# Barrier-height sign reversal of tunnelling exchange coupling

## Model, conventions and result

Two identical ferromagnets fill $x<0$ and $x>d$. A square barrier of height $U$ fills $0<x<d$. The setting is a Co/Al$_2$O$_3$/Co junction reduced to s-like bands: free electrons with one mass $m$ in all three regions, at zero temperature. In each electrode the spin part of the Hamiltonian is $-\Delta\,\mathbf n\cdot\boldsymbol\sigma$ with $\Delta>0$, and "up" means spin along the local $\mathbf n$. The angle between $\mathbf n_A$ (left) and $\mathbf n_B$ (right) is $\theta$. The coupling energy per area is written

$$W(\theta)=W_0-J\cos\theta ,$$

so $J>0$ favours parallel alignment.

The wavevector $\mathbf Q$ parallel to the layers is conserved. A state of energy $E$ has longitudinal energy $\varepsilon=E-\hbar^2Q^2/2m$. At this $\varepsilon$ the electrode wavevectors are $q_\uparrow,q_\downarrow$, and the decay constant in the barrier is $p=\sqrt{2m(U-\varepsilon)}/\hbar$. At $\varepsilon=E_F$ they take the values $k_\uparrow,k_\downarrow$ and $\kappa$. Both $k_\sigma$ are real and positive, $k_\uparrow\neq k_\downarrow$, and $U>E_F$.

For $\kappa d\to\infty$ the leading coupling is

$$J=-\frac{\hbar^2\kappa^5}{2\pi^2 m d^2}\,
\frac{(k_\uparrow-k_\downarrow)^2(k_\uparrow+k_\downarrow)\,(\kappa^2-k_\uparrow k_\downarrow)}{(\kappa^2+k_\uparrow^2)^2(\kappa^2+k_\downarrow^2)^2}\;e^{-2\kappa d}. \tag{1}$$

Every factor except $\kappa^2-k_\uparrow k_\downarrow$ keeps its sign. Since $\kappa^2=2m(U-E_F)/\hbar^2$, the leading coupling reverses at

$$U-E_F=\frac{\hbar^2k_\uparrow k_\downarrow}{2m}. \tag{2}$$

It favours parallel alignment below this height and antiparallel alignment above it.

## Route 1: torque from the equilibrium spin current

**Torque and current.** Take $\mathbf n_A=(0,0,1)$ and $\mathbf n_B=(\sin\theta,0,\cos\theta)$. At fixed chemical potential the Hellmann–Feynman theorem gives $dW/d\theta=\langle\partial_\theta H\rangle$ per area, where $\theta$ enters only the term $h=-\Delta\,\mathbf n_B\cdot\boldsymbol\sigma$ at $x>d$. The Pauli algebra gives

$$\frac{i}{\hbar}[h,\sigma_y]=\frac{2}{\hbar}\,\partial_\theta h .$$

Let $j_y=(\hbar/m)\,\mathrm{Im}\,\psi^\dagger\sigma_y\partial_x\psi$, summed over occupied states per area. In a stationary state the continuity equation for $\sigma_y$ is $\partial_xj_y=(2/\hbar)\langle\partial_\theta h\rangle$. Deep in the right electrode $j_y$ consists of interference terms between up and down waves. Their phases vary with energy in proportion to $x$, so their sum over occupied states vanishes as $x\to\infty$ by the Riemann–Lebesgue lemma. Integration from $d$ to infinity therefore gives

$$J\sin\theta=\frac{dW}{d\theta}=-\frac{\hbar}{2}\,j_y\big|_{\text{barrier}}. \tag{3}$$

**Waves in the barrier.** Write $\psi=a\,e^{-px}+b\,e^{px}$ with spinors $a,b$. Then

$$j_y=\frac{2\hbar p}{m}\,\mathrm{Im}(a^\dagger\sigma_yb)$$

for each state, independent of $x$. A decaying wave that meets an electrode from the barrier side is reflected with amplitude

$$r_\sigma=\frac{p+iq_\sigma}{p-iq_\sigma},$$

from continuity of $\psi$ and $\partial_x\psi$. In spin space the right electrode reflects with $R_B=\bar r+\delta\,\mathbf n_B\cdot\boldsymbol\sigma$, where $\bar r=(r_\uparrow+r_\downarrow)/2$ and

$$\delta=\frac{r_\uparrow-r_\downarrow}{2}=\frac{ip(q_\uparrow-q_\downarrow)}{(p-iq_\uparrow)(p-iq_\downarrow)} .$$

**Electrons from the left.** An incident wave of unit amplitude and spin $s=\pm1$ along $\mathbf n_A$ enters with $a=t_\sigma\chi_\sigma$, where $|t_\sigma|^2=4q_\sigma^2/(p^2+q_\sigma^2)$. The first reflection gives $b=e^{-2pd}R_Ba$. Since $\langle\sigma_y\rangle=0$ and $\langle\sigma_y\,\mathbf n_B\cdot\boldsymbol\sigma\rangle=-is\sin\theta$,

$$\mathrm{Im}(a^\dagger\sigma_yb)=-s\,|t_\sigma|^2\sin\theta\;\mathrm{Re}\,\delta\;e^{-2pd}.$$

The number of incident states per longitudinal energy is $m/(2\pi\hbar^2q_\sigma)$. Summing over $s$ and using $\mathrm{Im}\,r_\sigma=2pq_\sigma/(p^2+q_\sigma^2)$ gives, per unit $\varepsilon$ and per $\mathbf Q$,

$$j_y^{\text{left}}=-\frac{4\sin\theta}{\pi\hbar}\,\mathrm{Re}\,\delta\;\mathrm{Im}\,\delta\;e^{-2pd}
=-\frac{2\sin\theta}{\pi\hbar}\,\mathrm{Im}(\delta^2)\,e^{-2pd}.$$

**Electrons from the right.** Now $b$ is the primary wave, with spin along $\pm\mathbf n_B$, and $a=R_Ab$ with $R_A=\bar r+\delta\sigma_z$. The average $\langle\sigma_z\sigma_y\rangle=-is\sin\theta$ gives the same imaginary part as before, so the right-incident electrons contribute an equal current. Equation (3) then yields

$$J=\int\!\frac{d^2Q}{(2\pi)^2}\int\! d\varepsilon\;\frac{2}{\pi}\,\mathrm{Im}(\delta^2)\,e^{-2pd} \tag{4}$$

over occupied states, to first order in $e^{-2pd}$.

**Imaginary part.** Multiplying numerator and denominator of $\delta^2$ by the conjugate denominator leaves the factor $[(p^2-q_\uparrow q_\downarrow)+ip(q_\uparrow+q_\downarrow)]^2$. Hence

$$\mathrm{Im}(\delta^2)=-\frac{2p^3(q_\uparrow-q_\downarrow)^2(q_\uparrow+q_\downarrow)(p^2-q_\uparrow q_\downarrow)}{(p^2+q_\uparrow^2)^2(p^2+q_\downarrow^2)^2}. \tag{5}$$

**Sum over states.** For $u=E_F-\varepsilon$ the occupied disc of $\mathbf Q$ contributes $mu/(2\pi\hbar^2)$. Since $p$ grows with $u$, the thick-barrier limit selects $u\to0$, where $p\simeq\kappa+mu/(\hbar^2\kappa)$. The remaining integral is

$$\int_0^\infty\! du\,\frac{mu}{2\pi\hbar^2}\,e^{-2mdu/(\hbar^2\kappa)}=\frac{\hbar^2\kappa^2}{8\pi md^2}. \tag{6}$$

Multiplying (6) by $(2/\pi)\,\mathrm{Im}(\delta^2)\,e^{-2\kappa d}$, with (5) taken at $E_F$, gives (1).

## Route 2: energy from scattering phases

**Collinear energies.** This route needs no spin rotation. It obtains $J$ from the difference between parallel (P) and antiparallel (AP) alignment,

$$J=\tfrac12\,(W_{AP}-W_P).$$

In both alignments each spin meets a scalar barrier between wavevectors $q_1$ on the left and $q_2$ on the right. The pairs are $(q_\uparrow,q_\uparrow)$ and $(q_\downarrow,q_\downarrow)$ for P, and $(q_\uparrow,q_\downarrow)$ and $(q_\downarrow,q_\uparrow)$ for AP.

**Transmission phase.** Take $e^{iq_1x}+\rho e^{-iq_1x}$ on the left and $\tau e^{iq_2(x-d)}$ on the right. Matching $\psi$ and $\partial_x\psi$ at both interfaces gives

$$\tau=\frac{-4ipq_1}{(p-iq_1)(p-iq_2)e^{pd}-(p+iq_1)(p+iq_2)e^{-pd}}. \tag{7}$$

With $\alpha_j=\arctan(q_j/p)$, the phase is

$$\arg\tau=-\frac{\pi}{2}+\alpha_1+\alpha_2+e^{-2pd}\sin2(\alpha_1+\alpha_2)+O(e^{-4pd}).$$

**From phase to energy.** For a unitary, symmetric two-channel scattering matrix, $\det S=-t/t^*$, where the flux-normalised amplitude $t=\tau\sqrt{q_2/q_1}$ has the phase of $\tau$. The Friedel–Krein formula then gives the integrated change in the number of states as $N=\arg\tau/\pi$ plus a constant common to P and AP. At zero temperature the grand potential changes by $-\int N\,dE$ up to $E_F$. The terms $\alpha_1+\alpha_2$ have the same sum over spins in P and AP, so they cancel. What remains is

$$N_P-N_{AP}=\frac{e^{-2pd}}{\pi}\left[\sin4\alpha_\uparrow+\sin4\alpha_\downarrow-2\sin2(\alpha_\uparrow+\alpha_\downarrow)\right].$$

The bracket equals $-4\sin2(\alpha_\uparrow+\alpha_\downarrow)\sin^2(\alpha_\uparrow-\alpha_\downarrow)$. The definition of $\alpha_\sigma$ turns it into

$$-\frac{8p^3(q_\uparrow-q_\downarrow)^2(q_\uparrow+q_\downarrow)(p^2-q_\uparrow q_\downarrow)}{(p^2+q_\uparrow^2)^2(p^2+q_\downarrow^2)^2}. \tag{8}$$

**Sum over states.** Here $J=\frac12\int dE\int\frac{d^2Q}{(2\pi)^2}(N_P-N_{AP})$. With $w=E_F-E$, the decay constant obeys $p^2=\kappa^2+Q^2+2mw/\hbar^2$. In the thick-barrier limit $p\simeq\kappa+Q^2/(2\kappa)+mw/(\hbar^2\kappa)$, and the two integrals separate:

$$\int\!\frac{d^2Q}{(2\pi)^2}\,e^{-Q^2d/\kappa}=\frac{\kappa}{4\pi d},\qquad
\int_0^\infty\! dw\,e^{-2mdw/(\hbar^2\kappa)}=\frac{\hbar^2\kappa}{2md}.$$

Their product, multiplied by $e^{-2\kappa d}/(2\pi)$ and by (8) at $E_F$, is again (1).

## Shift of the crossing at finite thickness

Equation (2) is the limit $d\to\infty$. The first correction follows from the energy dependence of $p^2-q_\uparrow q_\downarrow$. Let $y=p^2-\kappa^2$, so that $q_\sigma^2=k_\sigma^2-y$. Then

$$p^2-q_\uparrow q_\downarrow=\kappa^2-k_\uparrow k_\downarrow+\frac{(k_\uparrow+k_\downarrow)^2}{2k_\uparrow k_\downarrow}\,y+O(y^2).$$

The weight in the integral for $J$ is $y\,e^{-yd/\kappa}$ to leading order, and its mean $y$ is $2\kappa/d$. The coupling vanishes when the averaged expression vanishes. To first order in $1/d$ this moves the crossing by

$$\delta(U-E_F)=-\frac{\hbar^2}{2m}\,\frac{(k_\uparrow+k_\downarrow)^2}{d\sqrt{k_\uparrow k_\downarrow}}. \tag{9}$$

## Numerical example

The example uses assumed wavevectors $k_\uparrow=$ 11 nm$^{-1}$ and $k_\downarrow=$ 6 nm$^{-1}$, the free-electron mass and $d=$ 2 nm. The gate is modelled as a uniform shift of $U$ at fixed $k_\uparrow$, $k_\downarrow$ and $d$. The results belong to this model junction.

Equation (2) places the crossing at $U-E_F=$ 2.51 eV. The first-order shift (9) is −0.678 eV, which brings the crossing to 1.84 eV. The leading term (1) gives:

| $U-E_F$ (eV) | $J$ from (1) (J/m²) | Favoured alignment |
|---|---|---|
| 1.26 | 1.26 × 10⁻¹⁴ | parallel |
| 5.03 | −5.29 × 10⁻²⁴ | antiparallel |

These heights are half and twice the value from (2). They lie on opposite sides of the crossing both with and without the shift (9).

The leading term (1) is compared with the integral (4), taken over occupied states with both spin channels open, for $k_\uparrow=$ 11 nm$^{-1}$, $k_\downarrow=$ 6 nm$^{-1}$ and $d=$ 2 nm; both are multiplied by $e^{2\kappa d}$ to remove the exponential decay. Both change from parallel to antiparallel coupling as the barrier rises, but the integral does so at a lower height than the 2.51 eV of the leading term. Its zero lies slightly below the 1.84 eV obtained with the first-order shift (9).

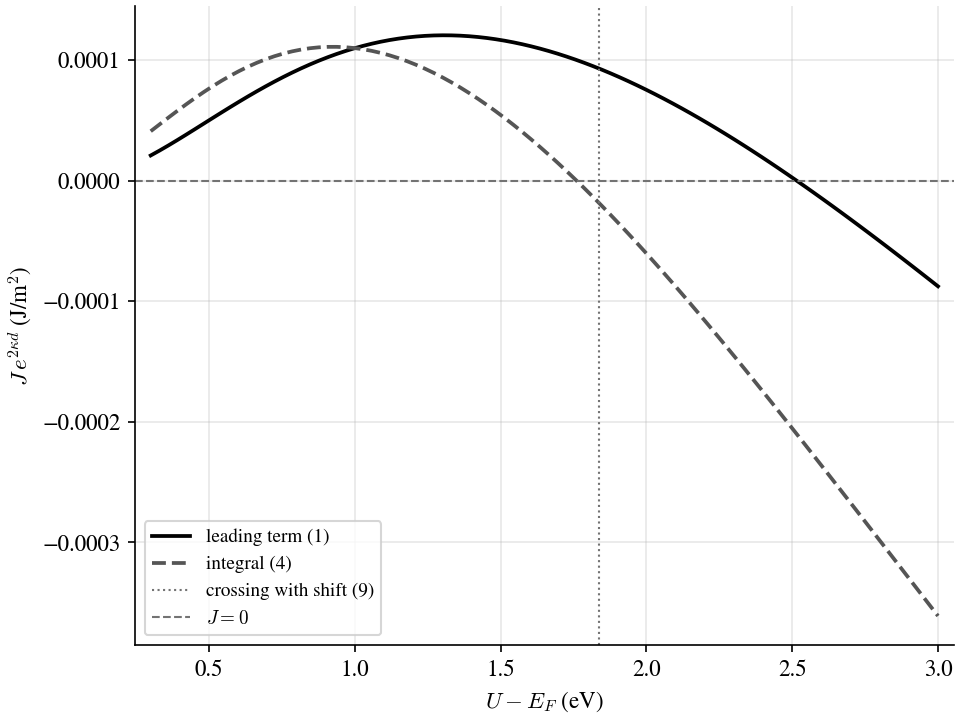

## What each route assumes

Both routes assume independent electrons, equal masses, identical electrodes, a square barrier, conserved $\mathbf Q$, zero temperature and $\kappa d\to\infty$ with both spin channels open at $E_F$.

**Route 1** also assumes a stationary state at fixed chemical potential and electrodes deep enough for the transverse spin current to vanish far from the barrier. It treats every angle and derives the $\cos\theta$ form at first order in $e^{-2pd}$.

**Route 2** also assumes a unitary, symmetric scattering matrix and the Friedel–Krein relation between phase and number of states. It treats the two collinear alignments and takes the $\cos\theta$ form as the definition of $J$ from their energy difference.